# Margin notes on $\boldsymbol\sigma\cdot\mathbf p$ and the radial Dirac equations

**Conventions.** Angular and spin parts are coupled in the order $(l,\tfrac12)$, with Condon–Shortley phases:
$$\Omega_{\kappa m}=\sum_{\mu=\pm1/2}\langle l,m-\mu;\tfrac12,\mu|j,m\rangle\,Y_{l,m-\mu}\,\chi_\mu .$$
The nonzero integer $\kappa$ encodes both $j$ and $l$: $\kappa=-(l+1)$ for $j=l+\tfrac12$, and $\kappa=l$ for $j=l-\tfrac12$. Hence $j=|\kappa|-\tfrac12$, and $\kappa$ and $-\kappa$ share $j$ while their $l$ differ by one. Further, $\mathbf p=-i\hbar\nabla$, $\mathbf L=\mathbf r\times\mathbf p$, $\sigma_r=\boldsymbol\sigma\cdot\hat{\mathbf r}$, and a prime means $d/dr$. Radial functions are taken smooth for $r>0$.

## 1. Where $\kappa+1$ comes from

**Problem.** Show that one formula covers both values of $j$:
$$\boldsymbol\sigma\cdot\mathbf L\,\Omega_{\kappa m}=-\hbar(\kappa+1)\,\Omega_{\kappa m}.$$

**Solution.** Square $\mathbf J=\mathbf L+\tfrac{\hbar}{2}\boldsymbol\sigma$. Since $\mathbf L$ and $\boldsymbol\sigma$ commute,
$$\mathbf J^2=\mathbf L^2+\tfrac34\hbar^2+\hbar\,\boldsymbol\sigma\cdot\mathbf L .$$
On $\Omega_{\kappa m}$ this gives
$$\boldsymbol\sigma\cdot\mathbf L=\hbar\left[j(j+1)-l(l+1)-\tfrac34\right].$$

- For $j=l+\tfrac12$ the bracket is $l$. Here $\kappa=-(l+1)$, so $l=-(\kappa+1)$.
- For $j=l-\tfrac12$ the bracket is $-(l+1)$. Here $\kappa=l$, so this is again $-(\kappa+1)$.

The number $\kappa$ is therefore the eigenvalue of $-(\boldsymbol\sigma\cdot\mathbf L/\hbar+1)$. The "+1" in the radial formula below is the difference between this operator and $-\boldsymbol\sigma\cdot\mathbf L/\hbar$.

## 2. The minus sign in $\sigma_r\Omega_{\kappa m}$

**Problem.** Prove $\sigma_r\,\Omega_{\kappa m}=-\Omega_{-\kappa,m}$, including the sign.

**Solution.** Symmetry fixes the form, and one direction in space fixes the sign.

*Form.* The operator $\sigma_r$ is a scalar product of two vectors, so it commutes with $\mathbf J$ and preserves $j$ and $m$. For given $j,m$ the spinors on the sphere are spanned by $\Omega_{\kappa m}$ and $\Omega_{-\kappa,m}$. Under $\hat{\mathbf r}\to-\hat{\mathbf r}$ these two have opposite parities, because their $l$ differ by one. Since $\sigma_r$ is odd,
$$\sigma_r\Omega_{\kappa m}=a\,\Omega_{-\kappa,m}.$$
The factor $a$ does not depend on $m$, because $\sigma_r$ commutes with $J_\pm$ and both families have the same ladder coefficients.

*Sign.* Put $k=|\kappa|$, $m=\tfrac12$ and look along $\theta=0$. There $\sigma_r=\sigma_z$, and $Y_{lM}=\delta_{M0}\sqrt{(2l+1)/4\pi}$, so the upper entry alone survives. The two coefficients needed are
$$\langle l,0;\tfrac12,\tfrac12|l+\tfrac12,\tfrac12\rangle=\sqrt{\tfrac{l+1}{2l+1}},\qquad
\langle l,0;\tfrac12,\tfrac12|l-\tfrac12,\tfrac12\rangle=-\sqrt{\tfrac{l}{2l+1}} .$$
For $\kappa=-k$ one has $l=k-1$, and the upper entry is $+\sqrt{k/4\pi}$. For $\kappa=+k$ one has $l=k$, and it is $-\sqrt{k/4\pi}$. As $\sigma_z$ leaves an upper entry unchanged, $a=-1$ for $\kappa=-k$. Applying $\sigma_r$ once more and using $\sigma_r^2=1$ gives $a=-1$ for $\kappa=+k$ too.

*A trap in the convention.* Coupling in the order $(\tfrac12,l)$ multiplies each spinor by $(-1)^{l+1/2-j}$. This reverses the spinors with $\kappa>0$ and leaves those with $\kappa<0$ alone. The result then reads $\sigma_r\Omega_{\kappa m}=+\Omega_{-\kappa,m}$, and every sign that descends from $a$ flips with it.

## 3. The order of factors in $\boldsymbol\sigma\cdot\mathbf p$

**Problem.** Derive
$$\boldsymbol\sigma\cdot\mathbf p\,[f(r)\,\Omega_{\kappa m}]=i\hbar\left(f'+\frac{\kappa+1}{r}f\right)\Omega_{-\kappa,m}.$$

**Solution.** Use the Pauli identity with the order of the vector operators kept:
$$(\boldsymbol\sigma\cdot\mathbf A)(\boldsymbol\sigma\cdot\mathbf B)=\mathbf A\cdot\mathbf B+i\boldsymbol\sigma\cdot(\mathbf A\times\mathbf B).$$
It holds when the components of $\mathbf A$ and $\mathbf B$ commute with $\boldsymbol\sigma$; they need not commute with each other. With $\mathbf A=\hat{\mathbf r}$ and $\mathbf B=\mathbf p$,
$$\sigma_r\,(\boldsymbol\sigma\cdot\mathbf p)=\hat{\mathbf r}\cdot\mathbf p+i\boldsymbol\sigma\cdot(\hat{\mathbf r}\times\mathbf p)=-i\hbar\,\partial_r+\frac{i}{r}\,\boldsymbol\sigma\cdot\mathbf L .$$
Multiply from the left by $\sigma_r$:
$$\boldsymbol\sigma\cdot\mathbf p=\sigma_r\left(-i\hbar\,\partial_r+\frac{i}{r}\,\boldsymbol\sigma\cdot\mathbf L\right).$$
The bracket acts first, while the spinor still carries $\kappa$. By note 1,
$$\left(-i\hbar\,\partial_r+\frac ir\boldsymbol\sigma\cdot\mathbf L\right)f\,\Omega_{\kappa m}=-i\hbar\left(f'+\frac{\kappa+1}{r}f\right)\Omega_{\kappa m}.$$
Then $\sigma_r$ acts and, by note 2, supplies the second minus sign. This is the stated result.

*Two points of order.* First, $\hat{\mathbf r}\cdot\mathbf p$ is $-i\hbar\,\partial_r$, with no extra $1/r$; the symmetrised radial momentum $-i\hbar(\partial_r+1/r)$ does not enter here. Second, $\sigma_r$ may not be moved through $\boldsymbol\sigma\cdot\mathbf L$ freely. Since it reverses $\kappa$, it anticommutes with $\boldsymbol\sigma\cdot\mathbf L+\hbar$, and the same operator with $\sigma_r$ on the right is
$$\boldsymbol\sigma\cdot\mathbf p=\left(-i\hbar\,\partial_r-\frac ir(\boldsymbol\sigma\cdot\mathbf L+2\hbar)\right)\sigma_r .$$

## 4. A check that sees the sign of $\kappa$

**Problem.** Apply the result of note 3 twice and recover $\mathbf p^2$.

**Solution.** Let $g=f'+(\kappa+1)f/r$. The second application acts on $\Omega_{-\kappa,m}$, so $\kappa$ is replaced by $-\kappa$:
$$(\boldsymbol\sigma\cdot\mathbf p)^2 f\,\Omega_{\kappa m}=(i\hbar)^2\left(g'+\frac{1-\kappa}{r}g\right)\Omega_{\kappa m}.$$
Collect the terms. The coefficient of $f'/r$ is $(\kappa+1)+(1-\kappa)=2$. The coefficient of $f/r^2$ is
$$-(\kappa+1)+(1-\kappa)(1+\kappa)=-\kappa(\kappa+1).$$
Thus
$$(\boldsymbol\sigma\cdot\mathbf p)^2 f\,\Omega_{\kappa m}=-\hbar^2\left(f''+\frac2r f'-\frac{\kappa(\kappa+1)}{r^2}f\right)\Omega_{\kappa m}.$$
For $\kappa=l$ and for $\kappa=-(l+1)$ alike, $\kappa(\kappa+1)=l(l+1)$. The right side is $\mathbf p^2$ acting on a function of orbital quantum number $l$, as $(\boldsymbol\sigma\cdot\mathbf p)^2=\mathbf p^2$ demands.

This check does not see the overall sign $a$ of note 2, because that sign enters squared. The evaluation at $\theta=0$ is what settles it.

## 5. What the factors $1/r$ and $i$ do

**Problem.** For a particle of mass $m_0$ in a central potential energy $V(r)$, take
$$H=c\,\boldsymbol\alpha\cdot\mathbf p+\beta m_0c^2+V(r)$$
in the Dirac representation, where $\boldsymbol\alpha$ has off-diagonal blocks $\boldsymbol\sigma$ and $\beta=\mathrm{diag}(1,1,-1,-1)$. Separate $H\psi=E\psi$ with
$$\psi=\frac1r\begin{pmatrix}P(r)\,\Omega_{\kappa m}\\ iQ(r)\,\Omega_{-\kappa,m}\end{pmatrix}.$$

**Solution.** Write $\psi=(u,w)$ in two-component blocks. The rows of $H\psi=E\psi$ are
$$c\,\boldsymbol\sigma\cdot\mathbf p\,w=(E-V-m_0c^2)\,u,\qquad c\,\boldsymbol\sigma\cdot\mathbf p\,u=(E-V+m_0c^2)\,w .$$

*The factor $1/r$.* With $f=P/r$,
$$f'+\frac{\kappa+1}{r}f=\frac1r\left(P'-\frac Pr+\frac{\kappa+1}{r}P\right)=\frac1r\left(P'+\frac{\kappa}{r}P\right).$$
The derivative of $1/r$ cancels the "+1" of note 1. For the lower block, $Q$ and $-\kappa$ take the places of $P$ and $\kappa$.

*The second row* becomes
$$i\hbar c\left(P'+\frac\kappa rP\right)\Omega_{-\kappa,m}=(E-V+m_0c^2)\,iQ\,\Omega_{-\kappa,m}.$$

*The first row* contains $i\cdot i=-1$:
$$-\hbar c\left(Q'-\frac\kappa rQ\right)\Omega_{\kappa m}=(E-V-m_0c^2)\,P\,\Omega_{\kappa m}.$$

The spinors drop out, and what remains is
$$\boxed{P'+\frac\kappa rP=\frac{E-V+m_0c^2}{\hbar c}\,Q,\qquad Q'-\frac\kappa rQ=-\frac{E-V-m_0c^2}{\hbar c}\,P.}$$

*The factor $i$.* For real $E$ and $V$ all coefficients are real, so $P$ and $Q$ can be chosen real. The spinors are normalised on the sphere, hence $\int|\psi|^2d^3r=\int_0^\infty(P^2+Q^2)\,dr$.

*A sign check.* Let $V$ be constant and $E-V+m_0c^2\neq0$. Eliminating $Q$ gives
$$P''-\frac{\kappa(\kappa+1)}{r^2}P+\frac{(E-V)^2-m_0^2c^4}{\hbar^2c^2}P=0,$$
which is the radial form of $c^2\mathbf p^2=(E-V)^2-m_0^2c^4$. Had the two right sides carried equal signs, the last term would have come out reversed.

## 6. Why $r^{\gamma}$ and not $r^{-\gamma}$

**Problem.** An electron, $m_0=m_e$, moves in the field of a fixed point nucleus, $V=-Z\alpha\hbar c/r$ with $Z\alpha<1$. Find the powers of $r$ allowed at the origin for $|\kappa|=1$, and decide between them for hydrogen-like Hg, $Z=80$.

**Solution.** Insert $P\simeq a_0' r^s$, $Q\simeq b_0' r^s$ and keep the terms in $r^{s-1}$. The energy and the mass drop out:
$$(s+\kappa)\,a_0'=Z\alpha\,b_0',\qquad (s-\kappa)\,b_0'=-Z\alpha\,a_0' .$$
A nonzero solution requires $s^2-\kappa^2+(Z\alpha)^2=0$. For $|\kappa|=1$,
$$s=\pm\gamma,\qquad \gamma=\sqrt{1-(Z\alpha)^2}.$$
With $s=-\gamma$ the density $P^2+Q^2$ grows as $r^{-2\gamma}$, and its integral down to $r=0$ diverges when $\gamma\ge\tfrac12$. For Hg, $Z\alpha=0.5838$ and $\gamma=0.8119$, which exceeds $\tfrac12$. Normalisability therefore rejects any admixture of $r^{-\gamma}$, and $s=+\gamma$ remains.

The condition $\gamma\ge\tfrac12$ is the same as $Z\alpha\le\sqrt3/2$. For larger $Z\alpha$ below 1 both powers are square-integrable at the origin, and this argument no longer selects one.

## 7. The ground state of hydrogen-like Hg

**Problem.** Find the energy and the normalised radial functions of the ground state in the field of note 6. Evaluate the binding energy, the weight of the lower component and the mean radius for Hg.

**Solution.** *Which $\kappa$.* Sommerfeld's formula for the bound levels of this field is
$$E=m_ec^2\left[1+\left(\frac{Z\alpha}{n_r+\sqrt{\kappa^2-(Z\alpha)^2}}\right)^2\right]^{-1/2},$$
with $n_r=0,1,2,\dots$ for $\kappa<0$ and $n_r=1,2,\dots$ for $\kappa>0$. It rises with $n_r$ and with $|\kappa|$, so the lowest level has $n_r=0$ and $\kappa=-1$. The upper block then has $l=0$, the lower block $l=1$, and $m=\pm\tfrac12$ gives two states.

*The functions.* Try $P=Nr^\gamma e^{-\lambda r}$ and $Q=qP$ with a constant $q$. For $\kappa=-1$ the boxed equations become
$$\frac{\gamma-1}{r}-\lambda=q\left(\frac{E+m_ec^2}{\hbar c}+\frac{Z\alpha}{r}\right),$$
$$q\left(\frac{\gamma+1}{r}-\lambda\right)=-\frac{E-m_ec^2}{\hbar c}-\frac{Z\alpha}{r}.$$
Matching the powers of $r$ gives four conditions for the three unknowns $q,\lambda,E$.

- The terms in $1/r$ give $q=-(1-\gamma)/(Z\alpha)$ and $q=-Z\alpha/(1+\gamma)$. These agree because $1-\gamma^2=(Z\alpha)^2$; this is where the surplus condition goes.
- The constant terms give $\lambda=-q(E+m_ec^2)/(\hbar c)$ and $q\lambda=(E-m_ec^2)/(\hbar c)$. Eliminating $\lambda$ yields $q^2=(m_ec^2-E)/(m_ec^2+E)$.

The product of the two forms of $q$ is $q^2=(1-\gamma)/(1+\gamma)$. Therefore
$$\boxed{E=\gamma\,m_ec^2,\qquad \lambda=\frac{Z\alpha m_ec}{\hbar}=\frac{Z}{a_0},\qquad \frac QP=-\frac{Z\alpha}{1+\gamma},}$$
where $a_0=\hbar/(\alpha m_ec)$ is the Bohr radius. The energy agrees with Sommerfeld's formula at $n_r=0$, $|\kappa|=1$. The minus sign in $Q/P$ belongs to the conventions stated at the start; with the coupling order $(\tfrac12,l)$ and the same $\psi$ it would be a plus.

*Normalisation.* Since $1+q^2=2/(1+\gamma)$, the condition $\int_0^\infty(P^2+Q^2)\,dr=1$ gives
$$N^2=\frac{(1+\gamma)\,(2\lambda)^{2\gamma+1}}{2\,\Gamma(2\gamma+1)} .$$
The lower component carries the weight
$$\int_0^\infty Q^2\,dr=\frac{q^2}{1+q^2}=\frac{1-\gamma}{2},$$
and the mean radius follows from $\Gamma(2\gamma+2)=(2\gamma+1)\Gamma(2\gamma+1)$:
$$\langle r\rangle=\frac{2\gamma+1}{2\lambda}=\left(\gamma+\tfrac12\right)\frac{a_0}{Z}.$$

*Numbers for $Z=80$*, with a fixed point nucleus:

| Quantity | Formula | Value |
|---|---|---|
| Total energy $E$ | $\gamma m_ec^2$ | 414.9 keV |
| Binding energy | $(1-\gamma)m_ec^2$ | 96.1 keV |
| Ratio $Q/P$ | $-Z\alpha/(1+\gamma)$ | −0.322 |
| Weight of lower component | $(1-\gamma)/2$ | 0.0940 |
| Mean radius | $(\gamma+\tfrac12)a_0/Z$ | 0.868 pm |

*Comparison with the leading order.* Expanding $(1-\gamma)m_ec^2$ in $Z\alpha$ gives the first term $\tfrac12(Z\alpha)^2m_ec^2$, here 87.1 keV. The ratio of the full binding energy to this term is
$$\frac{1-\gamma}{(Z\alpha)^2/2}=\frac{2}{1+\gamma}=1.104.$$
It exceeds 1 because $\gamma<1$: the electron is bound more strongly than the leading term says. The mean radius shrinks at the same time, by the factor $(2\gamma+1)/3=0.8746$ relative to its limit $\tfrac32a_0/Z$ for $\gamma\to1$.

How far does the leading term fall short of the full binding energy as the nuclear charge grows? The plot shows both energies against $Z$ for the ground state in the field of a fixed point nucleus. The curves nearly coincide for light nuclei and then separate ever faster; at Hg, the marked line, they are 9.0 keV apart.

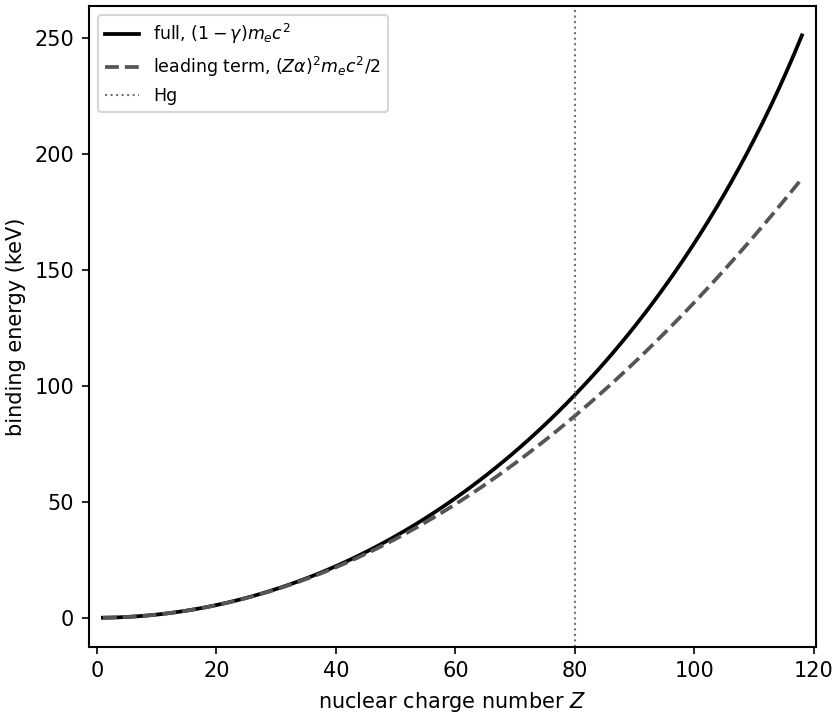

*At the origin.* The upper component $P/r$ behaves as $r^{\gamma-1}$ and diverges at $r=0$, since $\gamma<1$. The norm stays finite, because the radial density $P^2+Q^2$ behaves as $r^{2\gamma}$. The density in space is also isotropic: $\sigma_r$ is unitary at each direction, so $|\Omega_{1,m}|^2=|\Omega_{-1,m}|^2=1/4\pi$, and
$$\psi^\dagger\psi=\frac{P^2+Q^2}{4\pi r^2},$$
even though the lower block has $l=1$.